# Appendix: Long-channel law of a diamond MESFET with incompletely ionised boron

A p-type diamond layer fills $0<x<a$. A metal gate of length $L$ (along $y$) and width $Z$ lies on the face $x=0$, and an uncharged insulator bounds the face $x=a$. These premises and conventions hold throughout:

- The layer holds $N_A$ acceptors per volume, with one level at energy $E_A$ above the valence-band edge, and $N_D<N_A$ donors, all positively charged. The net acceptor density is $N=N_A-N_D$.
- Holes obey Boltzmann statistics with effective density of states $N_v$. Free electrons are left out, and acceptors exchange charge with the valence band alone. The state is steady.
- $q>0$ is the elementary charge, $V_t=k_BT/q$, and $\varepsilon=\varepsilon_r\varepsilon_0$.
- All voltages are written as positive numbers. The gate is at $+V_R$ and the drain at $-V_D$ relative to the source. The current $I_D$ is positive when holes flow from source to drain.

## Problem 1. Holes in the neutral channel

The neutral acceptor state carries a degeneracy factor $g$ relative to the ionised state. Find the hole density $p_0$ where the layer is neutral.

**Solution.** With the Fermi level at $E_F$ and the valence edge at $E_v$, the ionised acceptor density is

$$N_A^-=\frac{N_A}{1+g\,e^{(E_v+E_A-E_F)/k_BT}} .$$

Boltzmann statistics give $p=N_v e^{-(E_F-E_v)/k_BT}$. Eliminating $E_F$ yields

$$N_A^-=\frac{N_A}{1+p/p_1},\qquad p_1=\frac{N_v}{g}\,e^{-E_A/k_BT}.$$

Neutrality requires $p_0+N_D=N_A^-$, so $(p_0+N_D)(p_1+p_0)=N_Ap_1$, or

$$p_0^2+(N_D+p_1)\,p_0-p_1N=0 .$$

The positive root is

$$p_0=\frac{2p_1N}{N_D+p_1+\sqrt{(N_D+p_1)^2+4p_1N}} .$$

Since $p_0+N_D=N_A^-<N_A$, the hole density is smaller than $N$.

## Problem 2. Charge under the gate

Let $\psi(x)\ge 0$ be the electrostatic potential relative to the neutral channel, rising towards the gate. The hole quasi-Fermi level is flat along $x$, and the neutral region is thick enough that $\psi$ and $d\psi/dx$ vanish in it. Find the field $F=|d\psi/dx|$ as a function of $\psi$, and the charge density that governs it at large $\psi$.

**Solution.** Put $s=\psi/V_t$ and $r=p_0/p_1$. The local hole density is $p=p_0e^{-s}$, and the result of Problem 1 applies locally:

$$N_A^-(s)=\frac{N_A}{1+r e^{-s}} .$$

The ionised fraction rises from $1/(1+r)$ in the neutral channel towards 1 as $s$ grows. Poisson's equation is

$$\frac{d^2\psi}{dx^2}=\frac{q}{\varepsilon}\left(N_A^--N_D-p\right).$$

Multiplying by $2\,d\psi/dx$ and integrating from the neutral region gives

$$F^2=\frac{2qV_t}{\varepsilon}\int_0^{s}\left[\frac{N_A}{1+re^{-s'}}-N_D-p_0e^{-s'}\right]ds' .$$

The first term integrates to $N_A\ln[(e^s+r)/(1+r)]$. Collecting terms,

$$F^2=\frac{2qNV_t}{\varepsilon}\,h(s),\qquad h(s)=s-d+\frac{N_A\ln(1+re^{-s})+p_0e^{-s}}{N},$$

$$d=\frac{N_A\ln(1+r)+p_0}{N}.$$

For large $s$ the exponentials vanish and $h\to s-d$. Then $dF^2/d\psi\to 2qN/\varepsilon$, which is the slope for a uniform charge density $-qN$. All net acceptors therefore enter the space charge, although the neutral channel holds fewer than $N$ holes.

## Problem 3. Depletion width and pinch-off voltage

Replace the smooth profile by an abrupt one: charge density $-qN$ and no holes for $x<w$, neutrality and hole density $p_0$ for $w<x<a$.

(a) Find $w$ for a total band bending $\psi_s$ at the gate, and the bending $V_p$ that depletes the whole layer.

(b) For the smooth profile of Problem 2, find the width $W_h$ of a hole-free layer that would lack the same number of holes.

**Solution.** (a) The field vanishes at $x=w$, so $F=qN(w-x)/\varepsilon$. Integration over the layer gives

$$\psi_s=\frac{qNw^2}{2\varepsilon},\qquad w=\sqrt{\frac{2\varepsilon\psi_s}{qN}} .$$

Setting $w=a$ defines the pinch-off voltage

$$V_p=\frac{qNa^2}{2\varepsilon},\qquad\text{so that}\qquad \frac{w}{a}=\sqrt{\frac{\psi_s}{V_p}} .$$

(b) The missing holes per area are $p_0W_h=\int(p_0-p)\,dx$. With $dx=d\psi/F$ in magnitude and $s_s=\psi_s/V_t$,

$$W_h=\lambda\int_0^{s_s}\frac{1-e^{-s}}{\sqrt{h(s)}}\,ds,\qquad \lambda=\sqrt{\frac{\varepsilon V_t}{2qN}} .$$

In the same units the abrupt width is $w=2\lambda\sqrt{s_s}$. The difference $\Delta=W_h-w$ measures what the abrupt profile leaves out.

## Problem 4. Drain current before pinch-off

At zero bias the band bending under the gate is $V_{bi}$. The potential in the neutral channel is $-V(y)$, with $V=0$ at the source end and $V=V_D$ at the drain end. Potentials vary slowly enough along $y$ that Problem 3 holds at each $y$. The hole mobility $\mu$ is constant, the gate passes no current, and the contacts have no series resistance. Find $I_D$ with the abrupt profile.

**Solution.** The gate is at $+V_R$ and the channel at $-V$, so the local band bending is $\psi_s=V_{bi}+V_R+V$. The open depth is $a-w$, and it holds $p_0$ holes per volume. Its density is uniform, so the current is pure drift in the field $dV/dy$:

$$I_D=q\mu p_0Z\,(a-w)\frac{dV}{dy}.$$

$I_D$ does not depend on $y$. Integrating over the gate length gives

$$I_D=G_0\int_0^{V_D}\left[1-\sqrt{\frac{V_{bi}+V_R+V}{V_p}}\right]dV,\qquad G_0=\frac{q\mu p_0aZ}{L}.$$

Carrying out the integral,

$$I_D=G_0\left[V_D-\frac{2}{3}\,\frac{(V_{bi}+V_R+V_D)^{3/2}-(V_{bi}+V_R)^{3/2}}{\sqrt{V_p}}\right].$$

The two densities have separate places: $p_0$ sets the conductance $G_0$ and $N$ sets $V_p$.

## Problem 5. Saturation

Let $u=(V_{bi}+V_R)/V_p$ with $0<u<1$. Beyond pinch-off at the drain end, the pinched section is taken as short compared with $L$, and the voltage along the open section stays at its pinch-off value.

(a) Find the saturation current $I_{D\mathrm{sat}}$.

(b) Find the transconductance $g_m=-dI_{D\mathrm{sat}}/dV_R$ and the form of the current near cut-off.

(c) Find the first-order change of $I_{D\mathrm{sat}}$ if the hole-free layer is wider than $w$ by a constant $\Delta\ll a$.

**Solution.** (a) The drain end closes when $V_{bi}+V_R+V_D=V_p$, that is at

$$V_{D\mathrm{sat}}=V_p(1-u).$$

There $dI_D/dV_D=G_0\left[1-\sqrt{(V_{bi}+V_R+V_D)/V_p}\right]$ is zero, so the current joins its constant saturated value without a kink. Inserting $V_{D\mathrm{sat}}$ into the result of Problem 4,

$$I_{D\mathrm{sat}}=G_0V_p\left[(1-u)-\frac{2}{3}\left(1-u^{3/2}\right)\right],$$

$$\boxed{I_{D\mathrm{sat}}=G_0V_p\left[\frac13-u+\frac23u^{3/2}\right]},\qquad G_0=\frac{q\mu p_0aZ}{L},\quad V_p=\frac{q(N_A-N_D)a^2}{2\varepsilon}.$$

(b) Since $du/dV_R=1/V_p$,

$$g_m=G_0\left(1-\sqrt u\right).$$

The bracket in $I_{D\mathrm{sat}}$ and its first derivative vanish at $u=1$, and its second derivative there is $1/2$. Hence it tends to $(1-u)^2/4$. With the cut-off bias $V_{\mathrm{off}}=V_p-V_{bi}$, the current near cut-off becomes

$$I_{D\mathrm{sat}}\to\frac{p_0}{N}\,\frac{\mu\varepsilon Z}{2aL}\,(V_{\mathrm{off}}-V_R)^2 .$$

Incomplete ionisation enters this limit through the factor $p_0/N$ and, by way of $V_{bi}$, through the cut-off bias.

(c) With $v=V/V_p$ the integrand becomes $1-\sqrt{u+v}-\Delta/a$. The added term acts over the range $1-u$. The shift of the upper limit contributes at second order, because the integrand vanishes there. Therefore

$$\delta I_{D\mathrm{sat}}=-G_0V_p\,(1-u)\,\frac{\Delta}{a}.$$

## Problem 6. An aluminium-gated boron-doped channel

Apply the law to a model diamond channel with the following data.

| Quantity | Value | Status |
|---|---|---|
| temperature $T$ | 300 K | given |
| boron density $N_A$ | 10¹⁷ cm⁻³ | given |
| donor density $N_D$ | 10¹⁶ cm⁻³ | given |
| channel depth $a$ | 1 µm | given |
| gate length $L$ | 200 µm | given |
| gate width $Z$ | 1000 µm | given |
| reverse gate bias $V_R$ | 10 V | given |
| acceptor level $E_A$ | 0.37 eV | assumed |
| degeneracy factor $g$ | 4 | assumed |
| density of states $N_v$ | 2 × 10¹⁹ cm⁻³ | assumed |
| relative permittivity $\varepsilon_r$ | 5.7 | assumed |
| hole mobility $\mu$ | 500 cm² V⁻¹ s⁻¹ | assumed |
| vacuum level above valence edge, $J$ | 6.0 eV | assumed |
| work function of Al (100), $W$ | 4.31 eV | compiled value, Tran 2019 |

The gate is taken to present a (100) face to the diamond, the work function is used at the stated temperature, and the barrier follows the Schottky–Mott rule. Find $I_{D\mathrm{sat}}$ and $g_m$, and estimate the effect of the smooth depletion edge.

**Solution.** *Neutral holes.* Problem 1 gives $p_1=$ 3.04 × 10¹² cm⁻³ and $p_0=$ 2.73 × 10¹³ cm⁻³. The net acceptor density is $N=$ 9.00 × 10¹⁶ cm⁻³, so $p_0/N=$ 3.03 × 10⁻⁴.

*Built-in voltage.* The Schottky–Mott barrier for holes is $J-W=$ 1.69 eV. The Fermi level lies $k_BT\ln(N_v/p_0)=$ 0.349 eV above the valence edge of the neutral channel. The difference gives the band bending at zero bias,

$$V_{bi}=\frac{J-W}{q}-V_t\ln\frac{N_v}{p_0},$$

which is 1.34 V.

*Pinch-off.* All net acceptors enter $V_p=qNa^2/(2\varepsilon)=$ 143 V. Hence $u=$ 0.0794, the drain end closes at $V_{D\mathrm{sat}}=$ 132 V, and the channel is cut off at $V_{\mathrm{off}}=$ 142 V.

*Current.* The neutral holes give $G_0=$ 1.09 × 10⁻⁶ A/V. The bracket $\frac13-u+\frac23u^{3/2}$ equals 0.269, and

$I_{D\mathrm{sat}}=$ **4.20 × 10⁻⁵ A**, with $g_m=$ 7.85 × 10⁻⁷ A/V.

The plot below shows $I_D$ of the abrupt model against $V_D$ for four reverse gate biases, with all other data as in the table and the current held at $I_{D\mathrm{sat}}$ beyond $V_{D\mathrm{sat}}$. Each curve flattens without a kink, and a larger $V_R$ lowers both the saturation current and the drain voltage at which it is reached. The vertical line marks $V_{D\mathrm{sat}}=$ 132 V for the given bias $V_R=$ 10 V.

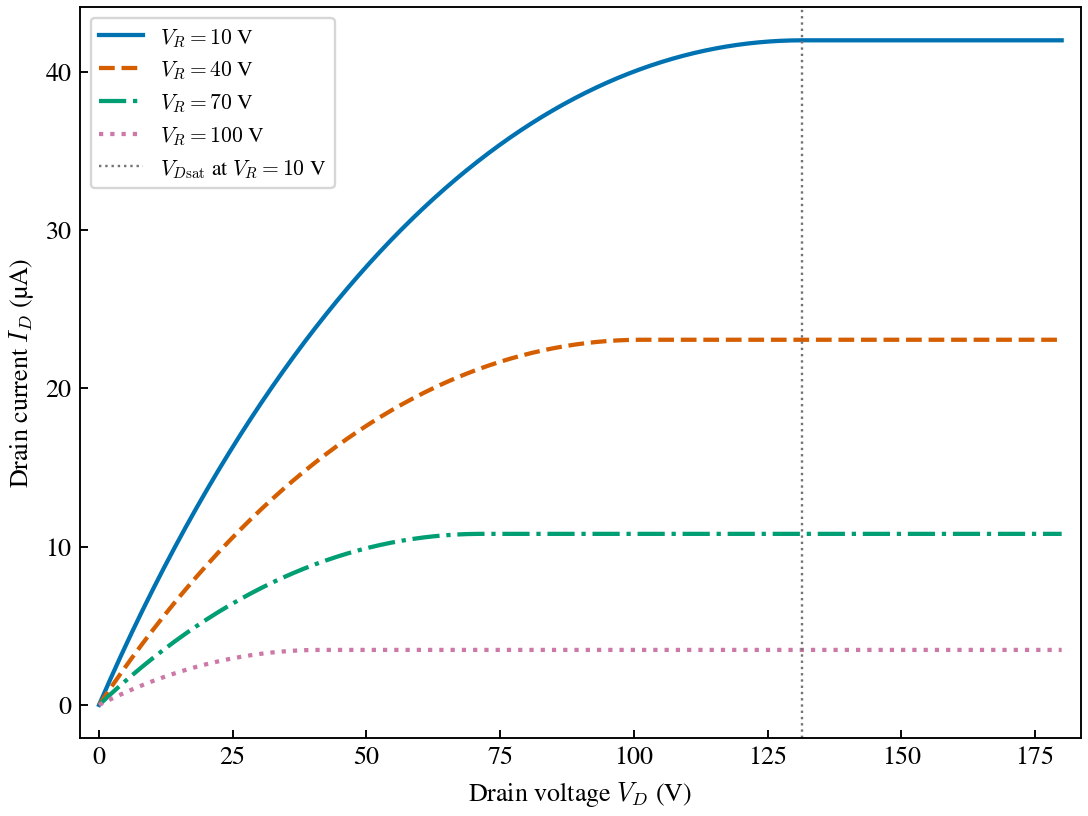

*Exchanging the densities.* Using $N$ in place of $p_0$ in $G_0$ would multiply the current by 3300. Using $p_0$ in place of $N$ in $V_p$ would give a pinch-off voltage of 0.0433 V. That is below $V_{bi}$, so the channel would be wrongly predicted to be closed at zero gate bias.

*Smooth edge.* At the source end the abrupt width is $w=$ 282 nm, while the integral of Problem 3(b) gives $W_h=$ 314 nm. Their difference is $\Delta=$ 32.6 nm. Holding this $\Delta$ fixed along the channel, Problem 5(c) lowers $I_{D\mathrm{sat}}$ by 11 percent to first order. The current stated above is that of the abrupt model with the assumed parameters.